Squeezing a mechanical oscillator beyond 3 dB with two tones

Premises and conventions

A mechanical mode (annihilation operator b, angular frequency Ω) is coupled to a cavity mode (a, ω_c) by radiation pressure:

H/ħ = ω_c a†a + Ω b†b − g₀ a†a (b + b†), with g₀ > 0.

The energy decay rates are κ for the cavity and Γ for the oscillator. Their baths are independent and memoryless. The cavity bath is in vacuum apart from the drives. The mechanical bath has temperature T and occupation n_th = 1/[exp(ħΩ/k_BT) − 1], and we write N = 1 + 2n_th.

In the frame rotating at Ω the quadratures are X = (b + b†)/√2 and P = i(b† − b)/√2, with [X, P] = i. They are measured from their means. The variances relative to vacuum are

x = 2⟨X²⟩, p = 2⟨P²⟩.

The squeezing in decibels is −10 log₁₀ x. The value x = 1/2 gives 3.01 dB, called 3 dB for short.

The quantum Langevin equation for X is its Heisenberg equation plus the terms −(Γ/2)X + √Γ X_in. The same holds for P, and for the cavity quadratures with κ in place of Γ. The symmetrised correlation of an input with itself is (N/2)δ(t − t′) for the oscillator and (1/2)δ(t − t′) for the cavity; between different inputs it is zero. In a time dt the mechanical noise therefore adds ΓN dt to x.

Step 1. The limit of steady parametric driving

First leave out the cavity and modulate the spring constant at twice the frequency Ω. With a suitable phase, the resonant part of the modulation is H/ħ = i(λ/2)(b² − b†²), with λ ≥ 0. Keeping this part gives

dX/dt = −(Γ/2 + λ)X + √Γ X_in,
dP/dt = −(Γ/2 − λ)P + √Γ P_in.

Predict: what stops us from making x as small as we like by raising λ?

The first equation gives dx/dt = −(Γ + 2λ)x + ΓN. The second has a steady state when λ < Γ/2 and none otherwise. In a steady state, therefore,

x = ΓN/(Γ + 2λ) > N/2 ≥ 1/2. (1)

This is the 3 dB limit. The noise entering X is fixed, and the damping of X can at most double before P becomes unstable.

Step 2. Two tones

Remove the modulation and drive the cavity at ω_c − Ω (red) and ω_c + Ω (blue). Write

a = e^(−iω_c t) [α₋ e^(iΩt) + α₊ e^(−iΩt) + d],

where d is the fluctuation and the classical amplitudes are real, with α₋ > α₊ ≥ 0. This choice of phases fixes which quadrature will be squeezed. The part of a†a without d is a classical force that moves the mean of b; the resulting static shift of the cavity frequency is included in ω_c. We assume α₋ ≫ 1 and g₀ ≪ κ and drop the term in d†d. In the rotating frames the coupling is then

H/ħ = −g₀ [d†(α₋ e^(iΩt) + α₊ e^(−iΩt)) + h.c.] (b e^(−iΩt) + b† e^(iΩt)),

where h.c. is the Hermitian conjugate.

Predict: which products are independent of time?

The red amplitude pairs d† with b, and the blue amplitude pairs d† with b†. The other products oscillate at twice the frequency Ω. Define G₋ = g₀α₋ and G₊ = g₀α₊. We assume G₋, κ, Γ ≪ Ω and drop the oscillating terms (the rotating-wave approximation):

H/ħ = −d†(G₋ b + G₊ b†) + h.c. (2)

Step 3. The mode that is cooled

Predict: can the bracket in (2) be rescaled into a single annihilation operator?

Its commutator with its adjoint is G₋² − G₊², which is positive because G₊ < G₋. Define

G = √(G₋² − G₊²), tanh r = ρ = G₊/G₋,

so that cosh r = G₋/G and sinh r = G₊/G. The Bogoliubov operator

β = b cosh r + b† sinh r = (e^r X + i e^(−r) P)/√2

obeys [β, β†] = 1, and (2) becomes

H/ħ = −G (d†β + β†d).

This interaction exchanges quanta of β for photons, which the cavity loses to its vacuum bath. In the vacuum of β both e^r X and e^(−r) P have variance 1/2, so that state has

x = e^(−2r) = (1 − ρ)/(1 + ρ). (3)

To find how closely it is approached, we must include the mechanical bath.

Step 4. Equations of motion and stability

Introduce the cavity quadratures U = (d + d†)/√2 and V = i(d† − d)/√2, and set S = G₋ + G₊ and D = G₋ − G₊. Then SD = G² and D/S = e^(−2r). Since d†b + db† = UX + VP and d†b† + db = UX − VP, equation (2) reads

H/ħ = −S UX − D VP. (4)

The Langevin equations separate into two pairs:

dX/dt = −(Γ/2)X − DV + √Γ X_in,
dV/dt = −(κ/2)V + SX + √κ V_in, (5)

dP/dt = −(Γ/2)P + SU + √Γ P_in,
dU/dt = −(κ/2)U − DP + √κ U_in.

Predict: does P become unstable as r grows, as it did with growing λ?

Each pair has a coefficient matrix with trace −(κ + Γ)/2 and determinant κΓ/4 + G². The trace is negative and the determinant positive, so both eigenvalues have negative real parts for every ρ < 1. The two quadratures relax at the same rates. They differ in their noise: the cavity acts on X through the smaller coupling D and on P through the larger coupling S.

Step 5. The steady state

Let v = 2⟨V²⟩ and w = 2⟨XV⟩. Applying the product rule to (5) and adding the noise contributions gives

dx/dt = −Γx − 2Dw + ΓN,
dv/dt = −κv + 2Sw + κ,
dw/dt = −(κ + Γ)w/2 + Sx − Dv.

Set the derivatives to zero. The first two equations give x = N − 2Dw/Γ and v = 1 + 2Sw/κ. Inserting these in the third gives

w = 2κΓ(SN − D)/[(κ + Γ)(κΓ + 4G²)].

Substitute w in x and use D(SN − D) = G²(N − e^(−2r)):

x = (1 − η)N + η e^(−2r), with η = 4κG²/[(κ + Γ)(κΓ + 4G²)]. (6)

Predict: what is p?

The pair (P, U) follows from (5) by D → −S and S → −D. This leaves η unchanged and reverses the sign of r, so p = (1 − η)N + η e^(2r). From β†β = (e^(2r)X² + e^(−2r)P² − 1)/2 we then obtain

⟨β†β⟩ = (1 − η)(N cosh 2r − 1)/2.

The thermal state x = p = N has ⟨β†β⟩ = (N cosh 2r − 1)/2. The tones thus cool the Bogoliubov mode by removing the fraction η of its thermal occupation.

Step 6. The best ratio of the tones

Define the cooperativity C = 4G₋²/(κΓ), so that 4G²/(κΓ) = C(1 − ρ²). With (3), equation (6) becomes

x = [ΓN + κ f(ρ)]/(κ + Γ), with f(ρ) = [N + C(1 − ρ)²]/[1 + C(1 − ρ²)]. (7)

Predict: at fixed C, is it best to let ρ approach 1?

It is not. The target variance e^(−2r) tends to zero, but so does G, and x returns to N. To find the minimum, let f₀ be the positive root of

f₀ + C f₀²/(1 + f₀) = N. (8)

The left side rises from zero without bound, so this root is unique. Solving the quadratic gives

f₀ = [n_th + √(n_th² + N(1 + C))]/(1 + C).

Using (8) to complete the square, we find

N + C(1 − ρ)² − f₀[1 + C(1 − ρ²)] = C(1 + f₀)[ρ − 1/(1 + f₀)]².

The right side is non-negative. Hence f(ρ) ≥ f₀, with equality at ρ₀ = 1/(1 + f₀).

Now put ε = √(N/C) and suppose C > N. Equation (8) can be written as f₀² = ε²(1 + f₀)(1 − f₀/N). As ε → 0 it gives f₀/ε → 1, so to first order the best ratio is

G₊/G₋ = 1 − ε = 1 − √[(1 + 2n_th)/C]. (9)

At this ratio the two terms in the numerator of f are both equal to N, and the denominator is 1 + N(2 − ε)/ε. Therefore

f(1 − ε) = ε/(1 − ε n_th/N).

Insert this in (7). To leading order in ε ≪ 1 and Γ/κ ≪ 1, the variance relative to vacuum is

x ≈ √[(1 + 2n_th)/C] + (Γ/κ)(1 + 2n_th). (10)

The first term falls as the drives grow. The second is independent of them, because (6) keeps η below κ/(κ + Γ) however large G is.

Step 7. Passing 3 dB

Predict: must the bath be near its ground state for x to fall below 1/2?

By (7), x < 1/2 is equivalent to f < f₃, where f₃ = 1/2 − (Γ/κ)(N − 1/2). Since the left side of (8) increases with f₀, the minimum lies below f₃ precisely when

f₃ > 0 and C > C₃ = (N − f₃)(1 + f₃)/f₃². (11)

As Γ/κ → 0 at fixed N, the threshold tends to C₃ = 3 + 12n_th. A thermally occupied bath thus permits a steady state below the bound (1), provided the drives that meet (11) also meet the premises of Step 2.

Step 8. Reading X with a second cavity

Couple the oscillator to a second cavity with quadratures U₂ and V₂. It decays at the rate κ₂ through one port, whose input is vacuum apart from the drives. Drive it on both sidebands with equal couplings G₂, with the phases and under the premises of Step 2. Setting S = 2G₂ and D = 0 in (4) gives the added term H₂/ħ = −2G₂U₂X.

Predict: does this readout change x?

H₂ commutes with X and V, so (5) is unchanged, and so are all the results for x. The back-action is a force 2G₂U₂ in the equation for P; the formulas for p and ⟨β†β⟩ therefore refer to the readout switched off. The signal appears in

dV₂/dt = −(κ₂/2)V₂ + 2G₂X + √κ₂ V₂,in.

Take Fourier transforms (d/dt → −iω) and use the input-output relation V_out = √κ₂ V₂ − V₂,in. The input is reflected with the factor (κ₂/2 + iω)/(κ₂/2 − iω), of modulus one, and it is uncorrelated with X because it is absent from (5). The symmetrised spectra Φ then obey

Φ_out(ω) = 1/2 + 4κ₂G₂² Φ_X(ω)/(ω² + κ₂²/4).

The output thus determines Φ_X, and x = 2∫Φ_X(ω) dω/(2π), integrated over all ω.

Numerical illustration

Model an aluminium drum as one mode with Ω/2π = 15 MHz at T = 20 mK. Assume the round values Γ/2π = 100 Hz, κ/2π = 200 kHz and G₋/2π = 100 kHz; the results belong to this model. The ratios that enter the rotating-wave premise are κ/Ω = 0.0133 and G₋/Ω = 0.00667.

The bath has n_th = 27.3, so N = 55.6. By (1), steady parametric driving alone leaves x above 27.8. With two tones the cooperativity is C = 2000, above the threshold C₃ = 363 of (11).

Predict: how does x vary as the blue tone is turned up?

Equation (7) gives:

ρ = 0: x = 1.05
ρ = 0.5: x = 0.398
ρ = ρ₀ = 0.847: x = 0.2085 (the minimum)
ρ = 0.99: x = 1.39

The rule (9) sets ρ = 0.833, for which r = 1.20 and e^(−2r) = 0.0909. With the readout off, the occupation of β is cooled from 154 to 0.327, and p = 11.1.

The leading-order result (10) is the sum of 0.167 and 0.0278, namely x ≈ 0.194. The full expression (7) at the same ratio gives x = 0.2092. With the readout cavity on or off, the model drum is therefore squeezed by 6.79 dB below its vacuum variance.

The variance x passes through a single minimum as the blue tone is turned up: the target e^(−2r) keeps falling, but the coupling G that cools β vanishes as ρ approaches 1. The curves show (7) at fixed N = 55.6 and Γ/κ = 5 × 10⁻⁴ for the model drum, C = 2000, and for weaker red tones with C = 500 and C = 125. As C grows the minimum deepens and moves to larger ρ, and it lies below the 3 dB line only for the two cooperativities above C₃ = 363.

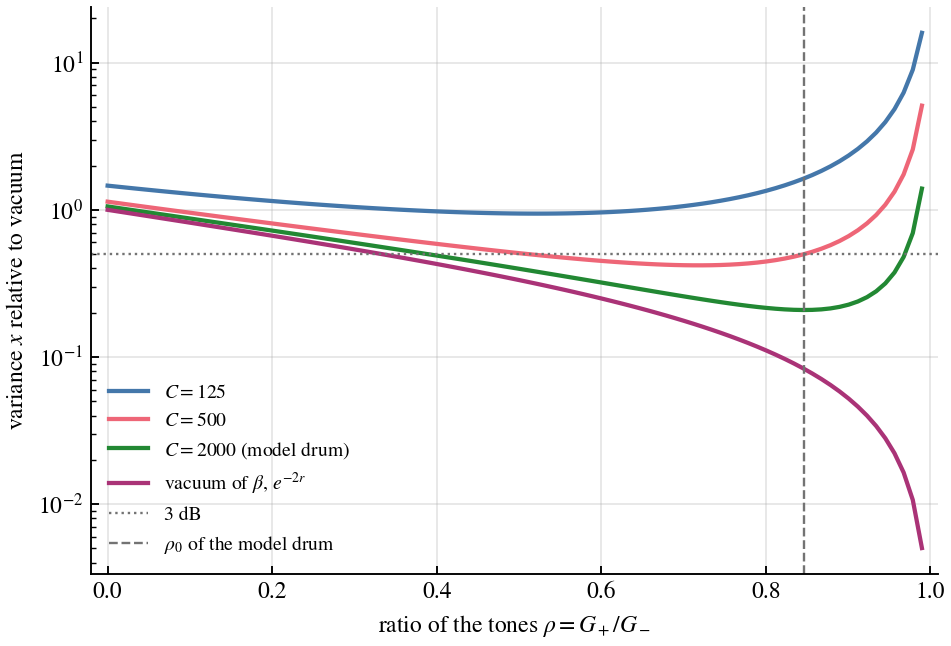

